The false κ > 0 level of the Dirac–Coulomb problem with one basis for both components

Conventions and premises

Hartree atomic units are used: lengths are in bohr, energies are in hartree, and the speed of light is c = 1/α = 137.036. One electron moves in the potential −Z/r of a fixed point nucleus, with 0 < Z < c. The energy E excludes the rest energy c². The large and small radial functions P(r) and Q(r) are real and obey

−(Z/r)P + c(−d/dr + κ/r)Q = EP,
c(d/dr + κ/r)P − (Z/r + 2c²)Q = EQ.   (1)

Write k = |κ| = 1, 2, 3, … The large component has the orbital quantum number l = k − 1 for κ = −k and l = k for κ = +k. Thus κ = −1 is s1/2 and κ = +1 is p1/2. The bound solutions of (1) that start as r^γ at the origin have the Dirac–Coulomb energies

E(n, k) = c²[1 + (Z/c)²/(n − k + γ)²]^(−1/2) − c²,   γ = (k² − Z²/c²)^(1/2),   (2)

with n ≥ k for κ = −k and n ≥ k + 1 for κ = +k. As c → ∞ they become the Bohr energies η(n) = −Z²/(2n²).

The scalar product is ⟨f|g⟩ = ∫ fg dr from 0 to ∞, and ‖f‖² = ⟨f|f⟩. A function f is admissible if it vanishes at 0 and ∞ and if f, df/dr and f/r are square-integrable. In expectation values, −d²/dr² is integrated by parts once. A superscript ᵀ marks the transpose, matrices are written row by row, and a number added to a matrix multiplies the unit matrix. A matrix level is called false if, as the basis grows, it tends to an energy outside the spectrum of the differential problem with the same κ.

Problem 1. The differential problem

Take c → ∞ in (1). Factorise the resulting Hamiltonians for κ = +k and κ = −k, and find the lowest level of each.

Solution. At fixed E the second equation of (1) gives 2cQ → (d/dr + κ/r)P. The first then becomes h(κ)P = EP, with

h(κ) = ½(−d/dr + κ/r)(d/dr + κ/r) − Z/r = −½ d²/dr² + κ(κ + 1)/(2r²) − Z/r.   (3)

Introduce b = d/dr + k/r − Z/k and its adjoint b† = −d/dr + k/r − Z/k. Their products are

b†b = −d²/dr² + k(k + 1)/r² − 2Z/r + Z²/k²,
bb† = −d²/dr² + k(k − 1)/r² − 2Z/r + Z²/k².

Comparison with (3) gives

h(+k) = ½ b†b + η(k),   h(−k) = ½ bb† + η(k).   (4)

Neither operator has a level below η(k). A state of h(−k) at η(k) must satisfy b†u = 0, whose solution u = r^k exp(−Zr/k) is admissible. A state of h(+k) at η(k) must satisfy bv = 0, whose solution v = r^(−k) exp(Zr/k) cannot be normalised.

Hence η(k) is the lowest level of h(−k) and is absent from h(+k). Since κ(κ + 1) has the same value for κ = k and κ = −k − 1, we have h(+k) = h(−k − 1). The lowest level of h(+k) is therefore η(k + 1).

Problem 2. The matrix problem

Expand P and Q in the same N real, orthonormal, admissible functions χₙ, n = 0, …, N − 1, and use this set for both signs of κ. Find the matrix of (1) and its limit for c → ∞ at fixed basis.

Solution. Define the N × N matrices

Dₘₙ = ⟨χₘ|dχₙ/dr⟩,   Rₘₙ = ⟨χₘ|χₙ/r⟩.

R is symmetric. Integration by parts has no boundary term, so Dᵀ = −D. The operator d/dr + κ/r is then represented by A = D + κR, and −d/dr + κ/r by Aᵀ = −D + κR. Projecting both equations of (1) on the basis gives the eigenvalue problem of the symmetric 2N × 2N matrix

G(κ) = [[−ZR, cAᵀ], [cA, −ZR − 2c²]].   (5)

Eliminating the lower block gives

det(G − E) = det(−2c² − E − ZR) · det[c²Aᵀ(2c² + E + ZR)⁻¹A − ZR − E].

After division by (−2c²)^N, the first factor tends to 1 and the second to det[H(κ) − E], where

H(κ) = ½ AᵀA − ZR.   (6)

Thus N eigenvalues of G tend to those of H(κ). The other N behave as −2c², because G/c² tends to the block matrix [[0, 0], [0, −2]]. The upper N eigenvalues of G are called the electron levels and are written E₁ ≤ E₂ ≤ … The eigenvalues of H are written ε₁ ≤ ε₂ ≤ …

Problem 3. Equal spectra in the nonrelativistic limit

With B = D + kR − Z/k, factorise H(+k) and H(−k) and compare their spectra.

Solution. From here on let A = D + kR, so that B = A − Z/k. Since D is antisymmetric, A + Aᵀ = 2kR, and

BᵀB = AᵀA − (Z/k)(A + Aᵀ) + Z²/k² = AᵀA − 2ZR + Z²/k²,
BBᵀ = AAᵀ − 2ZR + Z²/k².

For κ = −k the matrix that enters (6) is D − kR = −Aᵀ, so H(−k) = ½ AAᵀ − ZR. Therefore

H(+k) = ½ BᵀB + η(k),   H(−k) = ½ BBᵀ + η(k).   (7)

B is square, because P and Q have the same number of basis functions. Its singular value decomposition is B = UΣWᵀ, with U and W orthogonal and Σ diagonal with entries 0 ≤ σ₁ ≤ σ₂ ≤ … Then BᵀB = WΣ²Wᵀ and BBᵀ = UΣ²Uᵀ. Both Hamiltonians have the eigenvalues

εᵢ = η(k) + ½ σᵢ²,   i = 1, …, N,   (8)

with the same multiplicities.

This includes the case σ₁ = 0. The operator b† has a normalisable null function and b has none, but a square matrix and its transpose have null spaces of equal dimension. The difference between the two signs of κ found in Problem 1 is lost in the common basis.

Problem 4. Position of the lowest level

Bound ε₁ from both sides. Show that a basis that converges to the lowest state of κ = −k produces a false level for κ = +k.

Solution. Let f = Σ yₙχₙ be normalised, with coefficient vector y. The components of By are ⟨χₘ|bf⟩ and those of Bᵀy are ⟨χₘ|b†f⟩. Let the subscript ⊥ denote the part of a function that is orthogonal to the basis. Then |By|² = ‖bf‖² − ‖(bf)⊥‖², and likewise for Bᵀ and b†. With (4) and (7),

yᵀH(+k)y = ⟨f|h(+k)|f⟩ − ½‖(bf)⊥‖²,
yᵀH(−k)y = ⟨f|h(−k)|f⟩ − ½‖(b†f)⊥‖².   (9)

The lowest eigenvalue of H(−k) is at most yᵀH(−k)y, which by (9) and (4) is at most η(k) + ½‖b†f‖². The lower bound follows from (8). For either sign of κ, and for every normalised f in the span,

η(k) ≤ ε₁ ≤ η(k) + ½‖b†f‖².   (10)

Consequently H(+k) has a level below the lowest true level η(k + 1) as soon as the span contains a normalised f with

‖b†f‖² < 2[η(k + 1) − η(k)] = Z²(2k + 1)/[k²(k + 1)²].

Now take a sequence of bases containing functions f for which ⟨f|h(−k)|f⟩ → η(k), that is, ‖b†f‖ → 0. By (10), ε₁ → −Z²/(2k²) for both signs of κ. For κ = −k this is the true lowest level. For κ = +k it is a false level. If the span contains u = r^k exp(−Zr/k), the false level equals −Z²/(2k²) already at finite N.

Problem 5. Finite speed of light

(a) Show that G(+k) and G(−k) have the same spectrum at finite c. Use the 2 × 2 matrix T = [[Zc, kF], [−kE, Zc]], where F = E + 2c².
(b) For γ > 1/2, let the span contain r^γ exp(−Zr/k). Find an eigenvalue of G(+k) in closed form.

Solution. (a) In terms of Kronecker products, (5) reads

G(κ) − E = M ⊗ 1 + cJ ⊗ D + K(κ) ⊗ R,

M = [[−E, 0], [0, −F]],   J = [[0, −1], [1, 0]],   K(κ) = [[−Z, cκ], [cκ, −Z]].

Put t = det T = Z²c² + k²EF. Multiplication gives TᵀJT = tJ and TᵀMT = tM. With F − E = 2c², the entries of TᵀK(+k)T are

upper left: −Z(Z²c² + k²E² + 2c²k²E) = −Zt,
lower right: −Z(Z²c² + k²F² − 2c²k²F) = −Zt,
off the diagonal: −2Z²c³k + ck(Z²c² − k²EF) = −ckt.

Thus TᵀK(+k)T = tK(−k). The three relations combine to

(T ⊗ 1)ᵀ[G(+k) − E](T ⊗ 1) = t[G(−k) − E].   (11)

Take determinants. Since det(T ⊗ 1) = t^N, each side carries the factor t^(2N), so

det[G(+k) − E] = det[G(−k) − E]

wherever t ≠ 0. The quadratic t(E) has at most two zeros, so the two characteristic polynomials are identical. All 2N eigenvalues coincide.

(b) Insert P = r^γ exp(−Zr/k) and Q = −ρP, with a constant ρ, into (1) for κ = −k. Comparing the terms in P/r and in P gives four conditions:

cρ(k + γ) = Z,   E = −cρZ/k,   ρZ = c(k − γ),   ρ(2c² + E) = cZ/k.

Because Z² = c²(k − γ)(k + γ), all four are met by

ρ = Z/[c(k + γ)],   E = c²(γ/k − 1) = E(k, k).

Both components of this solution lie in the span, so it also solves the projected equations, and E(k, k) is an eigenvalue of G(−k). By part (a) it is an eigenvalue of G(+k) for every N. According to (2), the bound levels of κ = +k start at the higher energy E(k + 1, k). The eigenvalue E(k, k) of G(+k) is therefore false.

Problem 6. The matrices in a Slater basis

Take the Slater functions r^(s+j) exp(−ζr), j = 0, …, N − 1, with s > 1/2 and ζ > 0.
(a) Find R and D.
(b) For s = k, find B and show that at most one level of H(+k) lies below η(k + 1).

Solution. (a) The eigenvalues are unchanged by an invertible recombination of the basis functions. With x = 2ζr and the associated Laguerre polynomials Lₙ^(β), an orthonormal set with the same span is

χₙ = [2ζ/g(n)]^(1/2) x^s exp(−x/2) Lₙ^(2s)(x),   g(n) = Γ(n + 2s + 1)/n!.   (12)

For β > 0, Lₙ^(β) is the sum of the Lⱼ^(β−1) from j = 0 to n. These are orthogonal with the weight x^(β−1) exp(−x) and have the squared norms Γ(j + β)/j!. Let μ be the smaller and ν the larger of m and n. Then

∫ x^(β−1) exp(−x) Lₘ^(β) Lₙ^(β) dx = Σ Γ(j + β)/j! = Γ(μ + β + 1)/(β μ!),   (13)

where the integral runs from 0 to ∞ and the sum from j = 0 to μ. The last equality follows by induction on μ. Setting β = 2s and using 1/r = 2ζ/x gives R.

For D, apply d/dr − s/r + ζ to χₙ. This operator annihilates the factor x^s exp(−x/2) and differentiates the polynomial, so the result is a combination of the χₘ with m < n. Hence Dₘₙ = sRₘₙ for m > n, and antisymmetry fixes the remaining entries:

Rₘₙ = (ζ/s)[g(μ)/g(ν)]^(1/2),   Dₘₙ = sgn(m − n) s Rₘₙ,   (14)

with sgn 0 = 0.

(b) For s = k, the matrices D and kR cancel above the diagonal and add below it. B is lower triangular:

Bₘₙ = 0 for m < n,
Bₙₙ = ζ − Z/k,
Bₘₙ = 2ζ[g(n)/g(m)]^(1/2) for m > n.   (15)

In particular det B = (ζ − Z/k)^N.

Moreover b† = −(d/dr − k/r + ζ) + ζ − Z/k maps the span into itself, so (b†f)⊥ = 0 in (9). H(−k) is thus the Rayleigh–Ritz matrix of h(−k). By the min–max theorem, its second eigenvalue is not below the second level of h(−k), which is η(k + 1). By (8) the same holds for H(+k): ε₂ ≥ η(k + 1) for N ≥ 2.

Problem 7. The false state in the Slater basis

Keep s = k.
(a) Show that ε₁ → η(k) as N → ∞ for every ζ > 0. Use the trial vector yₙ = τⁿ g(n)^(1/2), with τ = (Z/k − ζ)/(Z/k + ζ).
(b) For ζ = Z/k, find the false eigenfunction of H(+k) and its expectation value of h(+k).

Solution. (a) Equation (15) and the geometric sum over n = m + 1, …, N − 1 give

(Bᵀy)ₘ = g(m)^(1/2) [(ζ − Z/k)τ^m + 2ζ(τ^(m+1) − τ^N)/(1 − τ)].

Here 2ζ/(1 − τ) = Z/k + ζ and (Z/k + ζ)τ = Z/k − ζ. The terms in τ^m cancel, leaving

(Bᵀy)ₘ = −(Z/k + ζ) τ^N g(m)^(1/2).

The sum in (13), with β = 2k + 1 and μ = N − 1, gives Σ g(m) = (2k)! C(N + 2k, 2k + 1), where C is the binomial coefficient. Also |y|² ≥ g(0) = (2k)!. Since σ₁² ≤ |Bᵀy|²/|y|², equation (8) yields

0 ≤ ε₁ − η(k) ≤ ½(Z/k + ζ)² τ^(2N) C(N + 2k, 2k + 1).   (16)

For ζ > 0 we have |τ| < 1, and the binomial coefficient is a polynomial in N. The bound tends to zero, so H(+k) has the false level for every choice of the exponent.

(b) At ζ = Z/k the diagonal of (15) vanishes, and with it the whole last column of B. The last basis function, χₙ with n = N − 1, is therefore an eigenfunction of H(+k) with the eigenvalue η(k). By Problem 6(b) this level is nondegenerate.

In the variable x, b = 2ζ(d/dx + k/x − ½). The Laguerre identity

x dLₙ^(β)/dx + (β − x)Lₙ^(β) = (n + 1)Lₙ₊₁^(β−1),

taken with β = 2k, gives

bχₙ = 2ζ[2ζ/g(n)]^(1/2) (n + 1) x^(k−1) exp(−x/2) Lₙ₊₁^(2k−1)(x).

Its scalar product with any χₘ, m ≤ n, is an integral of Lₙ₊₁^(2k−1) times a polynomial of lower degree with the weight x^(2k−1) exp(−x), and so it vanishes. The whole of bχₙ lies outside the span.

By (13) with β = 2k − 1, the integral of x^(2k−2) exp(−x)[Lₙ₊₁^(2k−1)]² is g(n)/[(2k − 1)(n + 1)]. Hence ‖bχₙ‖² = 4ζ²N/(2k − 1), and (4) gives

⟨χₙ|h(+k)|χₙ⟩ = [Z²/(2k²)] [4N/(2k − 1) − 1].   (17)

This expectation value grows linearly with N. The matrix assigns the same function the energy −Z²/(2k²), because by (9) it omits the entire term ½‖bχₙ‖². The false eigenfunctions for different N are distinct members of the orthonormal set (12), so they do not converge in norm, although their matrix energy stays fixed.

Problem 8. The p1/2 levels of Fe²⁵⁺

Treat Fe²⁵⁺ as one electron bound to a fixed point charge Z = 26. For κ = +1, expand both components in r^j exp(−ζr), j = 1, …, N, with the assumed exponent ζ = 20 bohr⁻¹.
(a) Give the lowest s1/2 and p1/2 levels of the differential problem.
(b) Solve the nonrelativistic matrix problem for N = 2 in closed form.
(c) Find the two lowest electron levels for N = 2, 4, 6, 8 and 10, for c → ∞ and for finite c, and identify them.
(d) Decide whether fitting the exponent, or both the exponent and the leading power, to the 1s1/2 state removes the false level.

Solution. (a) Here k = 1 and γ = 0.98184. The lowest s1/2 level is 1s1/2, with

η(1) = -338.000 hartree,   E(1, 1) = -341.098 hartree.

The lowest p1/2 level is 2p1/2, with

η(2) = -84.500 hartree,   E(2, 1) = -85.469 hartree.

(b) For s = k = 1, g(n) = (n + 1)(n + 2), so g(0) = 2 and g(1) = 6. From (15),

B = [[ζ − Z, 0], [2ζ/√3, ζ − Z]].

The determinant gives σ₁σ₂ = (ζ − Z)², and the trace of BᵀB gives σ₁² + σ₂² = 2(ζ − Z)² + 4ζ²/3. Hence σ₂ − σ₁ = 2ζ/√3, and

σ₁ = [(ζ − Z)² + ζ²/3]^(1/2) − ζ/√3 = 1.466 bohr⁻¹,
σ₂ = [(ζ − Z)² + ζ²/3]^(1/2) + ζ/√3 = 24.56 bohr⁻¹.

By (8), ε₁ = -336.926 hartree and ε₂ = -36.408 hartree. With two basis functions, the p1/2 matrix already has a level below η(2).

(c) Insert (14) into (6) and (5) with κ = +1 and diagonalise. All energies in the table are in hartree.

N     ε₁ (c → ∞)     ε₂ (c → ∞)     E₁ (finite c)     E₂ (finite c)
2     -336.926     -36.408     -339.421     -43.289
4     -337.999     -83.820     -341.062     -84.908
6     -338.000     -84.493     -341.087     -85.465
8     -338.000     -84.500     -341.092     -85.469
10    -338.000     -84.500     -341.094     -85.469

By Problems 3 and 5, the s1/2 matrices give the same table.

The approach of ε₁ to the 1s energy obeys (16) with τ = 0.130. For N = 4 the excess ε₁ − η(1) is 0.00108 hartree, against the bound 0.00177 hartree. For N = 6 it is 6.61 × 10⁻⁷ hartree, against the bound 1.44 × 10⁻⁶ hartree.

At N = 10, E₂ agrees with E(2, 1) to within one part in a thousand: the 2p1/2 energy appears as the second electron level of the p1/2 matrix. The first, E₁, agrees to within one part in a thousand with the 1s1/2 energy E(1, 1), which (2) excludes for κ = +1. It is the finite-c counterpart of the false level ε₁ and lies 6.96 keV below the true 2p1/2 level.

(d) With s = 1 and ζ = Z, Problem 7(b) gives ε₁ = -338.000 hartree for every N. For N = 10, equation (17) gives the corresponding eigenfunction the expectation value 13182 hartree of the p-wave Hamiltonian h(+1).

Fitting the exponent only brings the false level to its limit sooner. The figure shows the lowest eigenvalue ε₁ of H(+1) against ζ for Z = 26, s = 1 and N = 2, 4, 6 and 8. Every curve touches η(1) at ζ = Z, and as N grows, ε₁ stays close to η(1), far below the lowest true p1/2 level η(2), over an ever wider range of exponents.

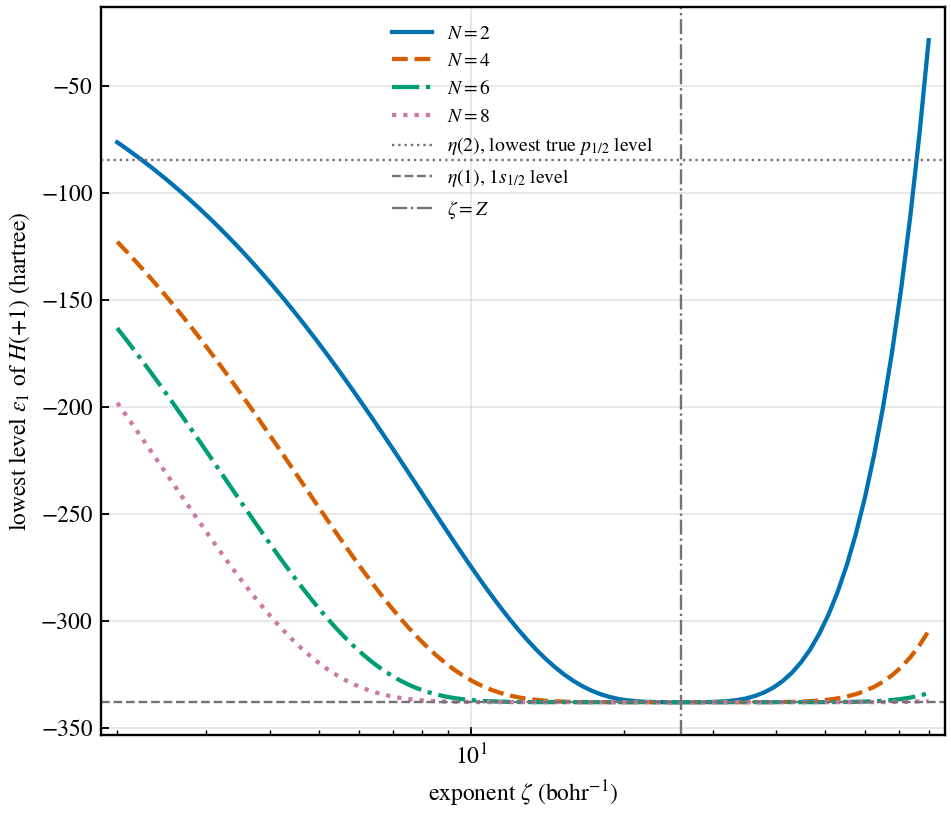

With s = γ and ζ = Z, the span contains r^γ exp(−Zr), and Problem 5(b) applies. Diagonalising (5) with the matrices (14) for N = 10 gives E₁ = -341.098 hartree and E₂ = -85.468 hartree.

Neither choice removes the false level. In the basis with s = γ and ζ = Z, the p1/2 matrix of Fe²⁵⁺ has, for every N, the false eigenvalue

c²(γ − 1) = -341.098 hartree = −9.28 keV.

It coincides with the 1s1/2 energy, lies 6.96 keV below the lowest true p1/2 level, and tends to −Z²/2 as c → ∞.